QUESTION

Contact resistance limit of a 2D channel: what happens to the "spin degeneracy 2" when the band is spin-split?

I am modelling the contacts of a heavily gated monolayer WS₂ transistor at a sheet density n = 3 × 10¹³ cm⁻². At T = 0 and with perfect transmission I use this lower limit for the width-normalised resistance of one contact:

ρ₀ = (h/4e²) √(π/(2 g_v n))

Here g_v is the valley degeneracy. The derivation takes every state to be doubly degenerate in spin and the Fermi lines to be circles. I now want to give my model a spin splitting Δ in each valley. Strictly speaking, that leaves no spin degeneracy at all. Do I have to strike out a factor of 2, so that the limit doubles? And how much does it matter at my density?

ANSWER

The limit does not double. At fixed density a spin splitting raises it by a factor between 1 and √2, and, for branches of equal mass, the increase is quadratic in Δ while the splitting is small. For the model parameters below it comes to 0.20 %.

The reason is that spin degeneracy enters the derivation twice: once when you count conducting modes and once when you convert density into a Fermi wavevector. Striking out the 2 in the first place and keeping the old wavevector from the second mixes two different band structures.

Premises and conventions

e is the positive elementary charge. The channel is ballistic, the bias is small, T = 0, and every mode is transmitted perfectly. The width W is large enough to treat the transverse wavevector as continuous. The two-terminal resistance is divided equally between the two contacts, and ρ means the resistance of one contact times W.

All of this stays in place throughout. The one assumption I drop is that the two spin branches of a valley coincide.

1. What one Fermi circle contributes

Take a single spin branch in a single valley, with a Fermi circle of radius k.

Periodic boundary conditions across the width space the transverse wavevectors by 2π/W. The circle spans a transverse range 2k, so it supplies

2k / (2π/W) = kW/π modes.

A shift of the valley centre moves this range without changing its length, so the position of the valley in the Brillouin zone does not matter.

Each mode carries a conductance e²/h. To see this, note that a mode has dq/2π states per unit length in the interval dq of longitudinal wavevector, and that these move at the velocity (1/ħ) dE/dq. The velocity cancels the density of states, and a bias V fills an energy window eV, which gives a current (e/h)·eV.

One circle therefore gives

conductance per width = (e²/h) k/π
electron density = πk²/(2π)² = k²/(4π)

The first is linear in k and the second is quadratic. That difference produces the whole correction.

2. Where the spin degeneracy enters

With coinciding spin branches there are 2g_v circles of one common radius k₀. Then

n = 2g_v k₀²/(4π), so k₀ = √(2πn/g_v)   (first use of the 2)

conductance per width = 2g_v (e²/h) k₀/π   (second use of the 2)

Half of the inverse conductance per width belongs to one contact:

ρ₀ = πh/(4 g_v e² k₀) = (h/4e²) √(π/(2 g_v n))

This is your formula.

3. Dropping the assumption

Now let each valley have a lower branch with Fermi radius k₁ and an upper branch with radius k₂. The spin that belongs to the lower branch may be opposite in opposite valleys, since the count depends on the radii alone. The two relations become

n = g_v (k₁² + k₂²)/(4π)

ρ = πh/(2 g_v e² (k₁ + k₂))

Keep n fixed, as you would when comparing two models of the same gated channel. The first relation then says k₁² + k₂² = 2k₀², and division by the degenerate result gives

ρ/ρ₀ = 2k₀/(k₁ + k₂)

The bounds follow before any dispersion is specified. Because

(k₁ + k₂)² = 2k₀² + 2k₁k₂ = 4k₀² − (k₁ − k₂)²,

the sum k₁ + k₂ is largest, 2k₀, when the circles coincide. It is smallest, √2 k₀, when one of them has vanished. Hence

1 ≤ ρ/ρ₀ ≤ √2

Your ρ₀ thus remains a valid lower limit for the split band. It is reached when the two circles have equal radii.

To get the size of the correction, measure the imbalance by

δ = (k₁² − k₂²)/(k₁² + k₂²)

This is the difference between the electron numbers in the lower and upper branches, divided by the total. The radii are k₁ = k₀√(1+δ) and k₂ = k₀√(1−δ), so

ρ/ρ₀ = 2/(√(1+δ) + √(1−δ)) = √( 2/(1 + √(1−δ²)) )

For the second form, square the denominator: (√(1+δ) + √(1−δ))² = 2 + 2√(1−δ²).

For small δ the radii expand as

√(1±δ) = 1 ± δ/2 − δ²/8 ± …

The linear terms cancel in the sum: to this order, the modes gained by the larger circle equal those lost by the smaller one. The quadratic terms have the same sign and add up. The result is

ρ/ρ₀ = 1 + δ²/8 + 7δ⁴/128 + …

The first correction is δ²/8, and it is positive.

4. From the imbalance to the splitting

Let both branches be parabolic with the same effective mass m, and let their edges lie Δ apart. Define the Fermi energy of the degenerate band,

E₀ = ħ²k₀²/(2m) = πħ²n/(g_v m)

In the split band, the density of a branch is proportional to the height of the Fermi level above its edge. Fixed total density therefore fixes the average of the two heights at E₀. The heights are E₀ + Δ/2 and E₀ − Δ/2, and

δ = Δ/(2E₀) = g_v mΔ/(2πħ²n)

as long as Δ < 2E₀, so that the upper branch is occupied. The first correction is then

(ρ − ρ₀)/ρ₀ ≈ δ²/8 = Δ²/(32 E₀²)

The 32 is a product of two things: an 8 from the curvature of the square root and a 4 from the fact that each branch moves by half the splitting.

5. Your density

The density is yours. The band parameters are assumed values for a model monolayer, so the results below belong to that model and are not measured properties of WS₂:

valley degeneracy g_v = 2 (assumed)
effective mass m = 0.3 mₑ (assumed)
spin splitting Δ = 30 meV (assumed)

The steps in order:

k₀ = 0.9708 nm⁻¹
E₀ = 120 meV
δ = 0.125
k₁ = 1.030 nm⁻¹
k₂ = 0.9079 nm⁻¹

The degenerate formula gives

ρ₀ = 10.441 Ω·µm per contact

and the closed form for the split band gives

ρ = 10.462 Ω·µm per contact

The first correction alone, ρ₀δ²/8, is 0.0205 Ω·µm, or 0.196 % of ρ₀. The next term in the series is smaller than this one by the factor 7δ²/16 = 0.0069.

Compare the change in the radii. The larger circle has grown by 6.1 % and the smaller one has shrunk by 6.5 %. Each change is larger than the final effect on ρ, because most of it cancels in the sum.

You can also ask how large Δ may become before the correction reaches a chosen tolerance. Set ρ/ρ₀ = r in the closed form and solve for the imbalance:

√(1−δ²) = 2/r² − 1, so δ = 2√(r²−1)/r²

With Δ = 2E₀δ this gives

Δ = 4E₀ √(r²−1)/r²   for 1 ≤ r ≤ √2

For a tolerance of 1 %, the model at your density allows a splitting of 66.5 meV.

6. The density dependence changes too

With equal masses, δ is inversely proportional to n. Write δ = n_c/n, where

n_c = g_v mΔ/(2πħ²)

is the density at which the upper branch begins to fill. In the model n_c = 3.76 × 10¹² cm⁻². For n ≥ n_c the limit reads

ρ = (h/2e²) √(π/(2g_v)) / (√(n + n_c) + √(n − n_c))

Setting n_c = 0 brings back ρ₀. For n_c > 0 the resistance no longer follows a single power of n. Its local exponent is

d ln ρ / d ln n = −1/(2√(1−δ²))

To derive it, use d ln(ρ/ρ₀)/d ln n = −(1 − s)/(2s) with s = √(1−δ²), and add the −1/2 that comes from ρ₀. The sum is −1/(2s).

Here is the same model at three densities:

n = 5 × 10¹² cm⁻²
  δ = 0.752
  first correction δ²/8 = 7.07 %
  increase from the closed form = 9.79 %
  local exponent = −0.758

n = 10¹³ cm⁻²
  δ = 0.376
  first correction δ²/8 = 1.77 %
  increase from the closed form = 1.89 %
  local exponent = −0.540

n = 3 × 10¹³ cm⁻² (your density)
  δ = 0.125
  first correction δ²/8 = 0.196 %
  increase from the closed form = 0.198 %
  local exponent = −0.504

The correction falls as n⁻² at leading order, which is why heavy gating helps. As n approaches n_c from above, the local exponent diverges, because the radius of the small circle starts as √(n − n_c).

Below n_c a single branch is occupied. Then k₂ = 0, k₁ = √2 k₀, and

ρ = √2 ρ₀ = (h/4e²) √(π/(g_v n))

The n^(−1/2) law is back, with a larger prefactor. Even here the limit rises by √2 and not by 2: half the circles are missing, but each remaining one must hold twice the electrons and is √2 times wider.

The closed form for ρ/ρ₀ is set against the first correction, 1 + δ²/8, as the density varies at fixed g_v = 2, m = 0.3 mₑ and Δ = 30 meV, with δ = 1 below n_c. At your density the two curves nearly coincide, just above 1. Towards n_c the closed form climbs much more steeply, and below n_c it stays at √2, well above the first correction.

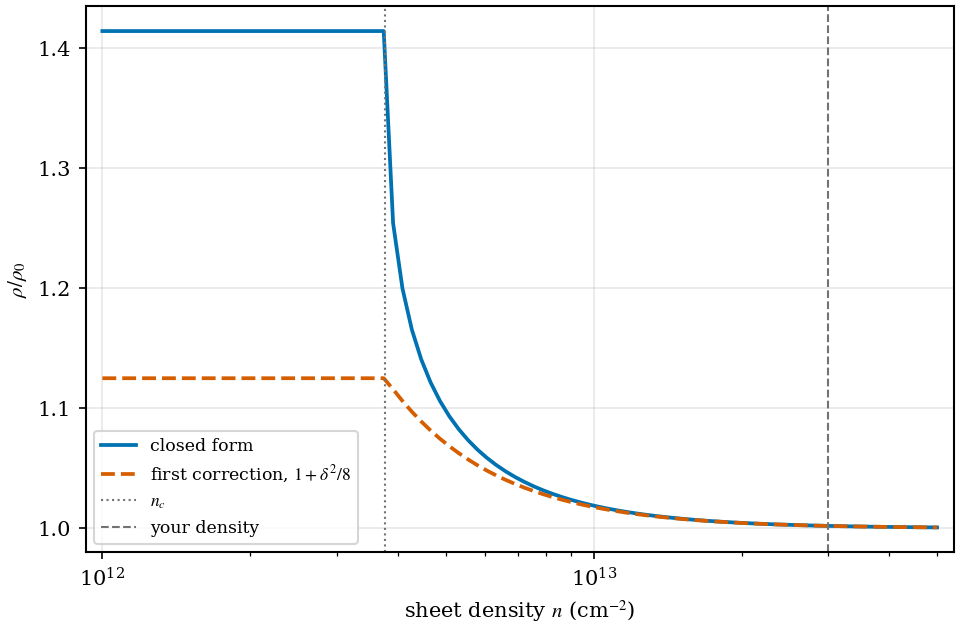

7. If your two branches have different masses

Section 3 did not use the masses, so δ²/8 still holds. What changes is the value of δ. Let m₁ belong to the branch with the lower edge and m₂ to the other. With both branches occupied, their densities are

n₁ = g_v m₁E/(2πħ²)
n₂ = g_v m₂(E − Δ)/(2πħ²)

where E is the height of the Fermi level above the lower edge. Eliminating E at fixed n = n₁ + n₂ gives

δ = [ m₁ − m₂ + g_v m₁m₂Δ/(πħ²n) ] / (m₁ + m₂)

The splitting and the mass difference can now reinforce or oppose each other. Take assumed masses of 0.35 mₑ and 0.25 mₑ, whose average is the mass used above, and keep the other parameters.

Heavier branch lower:
  δ = 0.289
  δ²/8 = 1.0 %

Lighter branch lower:
  δ = −0.045
  δ²/8 = 0.025 %

The order of the masses matters more here than the splitting does on its own. In the second case δ is negative because the dispersions cross below the Fermi level, so the branch with the higher edge holds more electrons. At the density where the Fermi level passes through the crossing, 2.19 × 10¹³ cm⁻² in this model, the two circles coincide and ρ = ρ₀ despite the splitting.

Unequal masses also change the high-density limit. As n grows, δ tends to (m₁ − m₂)/(m₁ + m₂) instead of zero, so in this parabolic model ρ/ρ₀ does not return to 1.

For your code, the safest replacement is therefore the form with the two radii:

ρ = πh/(2 g_v e² (k₁ + k₂)), with k₁² + k₂² = 4πn/g_v

Compute k₁ and k₂ from the same Fermi level, and set k₂ = 0 if that level lies below the upper edge. No separate factor for spin degeneracy is then needed, because each spin branch has been counted by itself.